# Office hours: how reabsorbed light moves carriers in GaN

**Student:** My notes say that radiative recombination adds to the diffusion coefficient. Recombination destroys carriers. How can it transport them?

**Lecturer:** The photon is absorbed elsewhere and makes a new pair there. We fix the premises first.

- The crystal is n-type, homogeneous, isotropic, field-free and unbounded. The excess hole density $p$ is small against the electron density, so the radiative rate is $p/\tau_{\rm rad}$ with constant $\tau_{\rm rad}$. Other recombination has the rate $p/\tau_{\rm nr}$, and holes diffuse with coefficient $D$.
- Emission is isotropic. Each photon flies until band-to-band absorption, with coefficient $\alpha(E)$, turns it into one pair.
- Flight and thermalisation are treated as instantaneous. Every photon energy is drawn afresh from the emission spectrum $w(E)$, with $\int w\,dE=1$. Brackets $\langle\cdot\rangle$ mean an average over $w$.

## Problem 1. One flight

*A photon has absorption coefficient $\alpha$. Find the mean and the mean square of its displacement $\zeta$ along $z$.*

**Lecturer:** The flight length $\ell$ has probability density $\alpha e^{-\alpha\ell}$. The direction cosine $\mu$ is uniform on $[-1,1]$, and $\zeta=\mu\ell$. The mean of $\zeta$ vanishes because $\mu$ and $-\mu$ are equally likely. For the square,

$$\overline{\zeta^2}=\overline{\mu^2}\;\overline{\ell^2}=\frac13\cdot\frac{2}{\alpha^2}=\frac{2}{3\alpha^2}.$$

**Student:** The mean flight length is $1/\alpha$. I would have written $1/(3\alpha^2)$.

**Lecturer:** That squares the mean. We need the mean of the square, and for an exponential density $\int_0^\infty \ell^2\alpha e^{-\alpha\ell}\,d\ell=2/\alpha^2$, twice as much.

## Problem 2. From reabsorption to diffusion

*Let $p$ vary along $z$ and be smooth over the photon flights. Derive its diffusion equation.*

**Lecturer:** Photons absorbed at $z$ after a displacement $\zeta$ started at $z-\zeta$. With an external generation rate $G$,

$$\frac{\partial p}{\partial t}=D\,p''-\frac{p}{\tau_{\rm nr}}-\frac{p}{\tau_{\rm rad}}+\frac{1}{\tau_{\rm rad}}\left\langle\overline{p(z-\zeta)}\right\rangle+G .$$

Expand $p(z-\zeta)=p-\zeta p'+\tfrac12\zeta^2p''+\dots$ and insert Problem 1:

$$\left\langle\overline{p(z-\zeta)}\right\rangle\approx p+\frac{\langle 1/\alpha^2\rangle}{3}\,p'' .$$

The first term cancels $-p/\tau_{\rm rad}$. What remains is

$$\frac{\partial p}{\partial t}=D_{\rm eff}\,p''-\frac{p}{\tau_{\rm nr}}+G,\qquad D_{\rm eff}=D+\frac{\langle1/\alpha^2\rangle}{3\tau_{\rm rad}} .$$

**Student:** The radiative lifetime has disappeared. Did the expansion throw it away?

**Lecturer:** No. Integrate the unexpanded equation over $z$ for a localised profile. Each photon that leaves one place arrives at another, so the two radiative terms cancel in the integral. The total number of excess holes decays with $\tau_{\rm nr}$ before any expansion is made.

**Student:** And the factor of 3?

**Lecturer:** A random walk with mean-square step $\overline{\zeta^2}$ and mean waiting time $\tau_{\rm rad}$ has the diffusion coefficient $\overline{\zeta^2}/(2\tau_{\rm rad})$. With $\overline{\zeta^2}=2/(3\alpha^2)$ this is $1/(3\alpha^2\tau_{\rm rad})$.

## Problem 3. How smooth is smooth?

*Take a modulation $p\propto\cos kz$ without external generation. Find its decay rate without expanding.*

**Lecturer:** Reabsorption multiplies the cosine by the average of $\cos k\zeta$, since the sine part cancels by symmetry. First average over $\ell$, then over $\mu$:

$$\int_0^\infty\alpha e^{-\alpha\ell}\cos(k\mu\ell)\,d\ell=\frac{\alpha^2}{\alpha^2+k^2\mu^2},\qquad
\int_0^1\frac{\alpha^2\,d\mu}{\alpha^2+k^2\mu^2}=\frac{\alpha}{k}\arctan\frac{k}{\alpha}.$$

The modulation therefore decays at the rate

$$\Gamma(k)=\frac1{\tau_{\rm nr}}+Dk^2+\frac{S(k)}{\tau_{\rm rad}},\qquad S(k)=\left\langle1-\frac{\alpha}{k}\arctan\frac{k}{\alpha}\right\rangle .$$

**Student:** Where is my diffusion term?

**Lecturer:** Put $q=k/\alpha$. The bracket is the average over $\mu$ of $q^2\mu^2/(1+q^2\mu^2)$. This fraction is below 1 and, for $\mu\neq0$, below $q^2\mu^2$. Hence

$$0<S(k)<1,\qquad S(k)<\frac{k^2\langle1/\alpha^2\rangle}{3}.$$

For $q\to0$ the bracket tends to $q^2/3$. If $\langle1/\alpha^2\rangle$ is finite, dominated convergence gives $S/k^2\to\langle1/\alpha^2\rangle/3$ as $k\to0$, which is Problem 2.

**Student:** So I need $k\ll\alpha$ at the emission peak?

**Lecturer:** You need it for the photons that supply most of $\langle1/\alpha^2\rangle$. Those can be weakly absorbed photons far from the peak.

## Problem 4. The spectral average

*Evaluate $\langle1/\alpha^2\rangle$ for a square-root absorption edge.*

**Lecturer:** For nondegenerate carriers in quasi-equilibrium at temperature $T$, the van Roosbroeck–Shockley relation gives $w\propto E^2\alpha(E)e^{-E/k_BT}$ if the refractive index is constant across the line. Let $x=(E-E_g)/k_BT$ and $g=E_g/k_BT$. The model edge is $\alpha=\alpha_T\sqrt{x}$ for $x>0$ and zero below, so $\alpha_T$ is the coefficient at $k_BT$ above the gap. Then

$$\langle1/\alpha^2\rangle=\frac1{\alpha_T^2}\,
\frac{\int_0^\infty x^{-1/2}(g+x)^2e^{-x}dx}{\int_0^\infty x^{1/2}(g+x)^2e^{-x}dx}
=\frac{2}{\alpha_T^2}\,\frac{g^2+g+\frac34}{g^2+3g+\frac{15}4}.$$

The integrals are gamma functions, and the ratio tends to $2/\alpha_T^2$ for large $g$.

**Student:** Dividing by $\alpha^2$ near the edge looks dangerous, because $\alpha$ vanishes there.

**Lecturer:** Emission carries one factor $\alpha$, which leaves $x^{-1/2}$. That is integrable.

## Problem 5. GaN with a sharp edge

*A high-purity GaN crystal at 300 K carries a carrier grating of period 20 µm. Find the radiative diffusion coefficient and the decay time of the grating.*

**Lecturer:** The compiled gap at 300 K is 3.44 eV (Wing 2021), so $g=$ 133. We place the model edge at this gap and include no exciton line. The other parameters are assumed: $\alpha_T=$ 5 × 10⁴ cm⁻¹, $\tau_{\rm rad}=$ 100 ns, $\tau_{\rm nr}=$ 400 ns and $D=$ 1 cm²/s. High purity enters the model as $\tau_{\rm nr}>\tau_{\rm rad}$.

Problem 4 gives $\langle1/\alpha^2\rangle=$ 0.0788 µm². The radiative part of the diffusion coefficient is then 0.00263 cm²/s, and $D_{\rm eff}=$ 1.0026 cm²/s.

**Student:** That is 0.263 percent of $D$. Then I can forget reabsorption.

**Lecturer:** You can't forget the lifetime. For a uniform excess density, ignoring reabsorption gives a lifetime of 80.0 ns, while including it gives 400 ns. For the grating, $k=2\pi/\Lambda$ with period $\Lambda$, and Problem 3 gives a decay time $1/\Gamma=$ 80.7 ns. Without reabsorption it would be 44.7 ns.

**Student:** Did you use the expansion for that?

**Lecturer:** I used the full $S(k)=$ 0.00239. The expansion gives 0.00259, which is too large by 8.51 percent. Photons emitted close to the edge have $\alpha<k$, and the expansion overcounts them.

## Problem 6. GaN with an absorption tail

*Add an exponential tail below the edge. Does the same grating still have a radiative diffusion coefficient given by $\langle1/\alpha^2\rangle$?*

**Lecturer:** Assume a tail energy $E_U=$ 10 meV and set $s=E_U/k_BT=$ 0.387. In the tail $\alpha\propto e^{x/s}$. Joining it to $\sqrt{x}$ with continuous value and slope requires $1/(2x_c)=1/s$, so the joint is at $x_c=s/2$. At a depth $y$ below the joint, in units of $k_BT$,

$$\alpha=\alpha_T\sqrt{x_c}\,e^{-y/s}.$$

Apart from the factor $E^2$, emission varies as $\alpha e^{-x}\propto e^{-(1/s-1)y}$, which falls with depth because $s<1$. The integrand of $\langle1/\alpha^2\rangle$ varies as $\alpha^{-1}e^{-x}\propto e^{(1/s+1)y}$, which grows.

**Student:** So fewer photons count for more?

**Lecturer:** Yes. To see the effect, end the tail at an assumed depth, with no absorption or emission below it, and integrate for two choices:

| Tail depth ($k_BT$) | $\langle1/\alpha^2\rangle$ (µm²) | $k^2\langle1/\alpha^2\rangle/3$ | Full $S(k)$ |
|---|---|---|---|
| 3 | 873 | 28.7 | 0.0446 |
| 6 | 3.90 × 10⁷ | 1.28 × 10⁶ | 0.0462 |

**Student:** The third column exceeds 1. You proved that $S$ can't.

**Lecturer:** So the expansion has failed for this grating. Deepening the tail multiplies $\langle1/\alpha^2\rangle$ by more than a thousand, while the full $S$ changes by less than a tenth. The average is set by rare photons with $\alpha\ll k$. Each of them contributes nearly 1 to $S$, because $\arctan(q)/q\to0$ for large $q$, whereas the expansion credits it with $q^2/3$.

**Student:** Could I define a diffusion coefficient as $S/(k^2\tau_{\rm rad})$ and be done?

**Lecturer:** Try it with the deeper tail. At this period it is 0.0468 cm²/s, and at twice the period it is 0.121 cm²/s. A diffusion coefficient would be the same for both.

With the deeper tail, $S/(k^2\tau_{\rm rad})$ keeps rising as the grating period grows, while for the sharp edge it levels off at the radiative diffusion coefficient of Problem 5. Both curves use the full $S(k)$ and are plotted against the period $\Lambda$ at 300 K, with $\alpha_T=$ 5 × 10⁴ cm⁻¹ and $\tau_{\rm rad}=$ 100 ns held fixed; the tail has $E_U=$ 10 meV and ends 6 $k_BT$ below the joint.

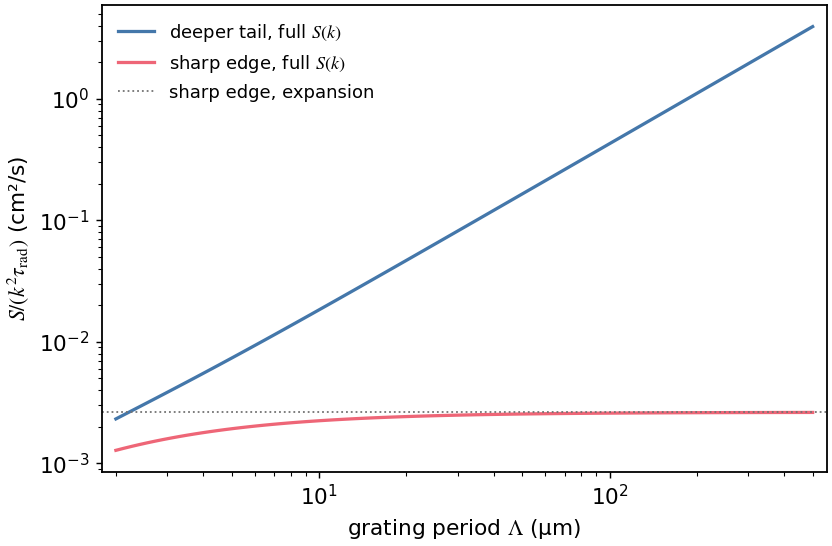

**Student:** Does the radiative term then return to the bulk lifetime?

**Lecturer:** Not for a uniform density in the unbounded crystal. As $k\to0$, $S\to0$ for either tail depth, and the lifetime remains $\tau_{\rm nr}$. But look at what "unbounded" demands: at the end of the shallower tail the mean flight length $1/\alpha$ is 1.06 mm, and at the end of the deeper one it is 2.48 m.

**Student:** And the grating?

**Lecturer:** Use $\Gamma(k)$ with the full $S(k)$. For the deeper tail the decay time is 77.9 ns, against 80.7 ns for the sharp edge. The formula for $D_{\rm eff}$ requires the photons that dominate $\langle1/\alpha^2\rangle$ to satisfy $k\ll\alpha$. In this model the tail breaks that condition, and the nonlocal rate replaces the formula.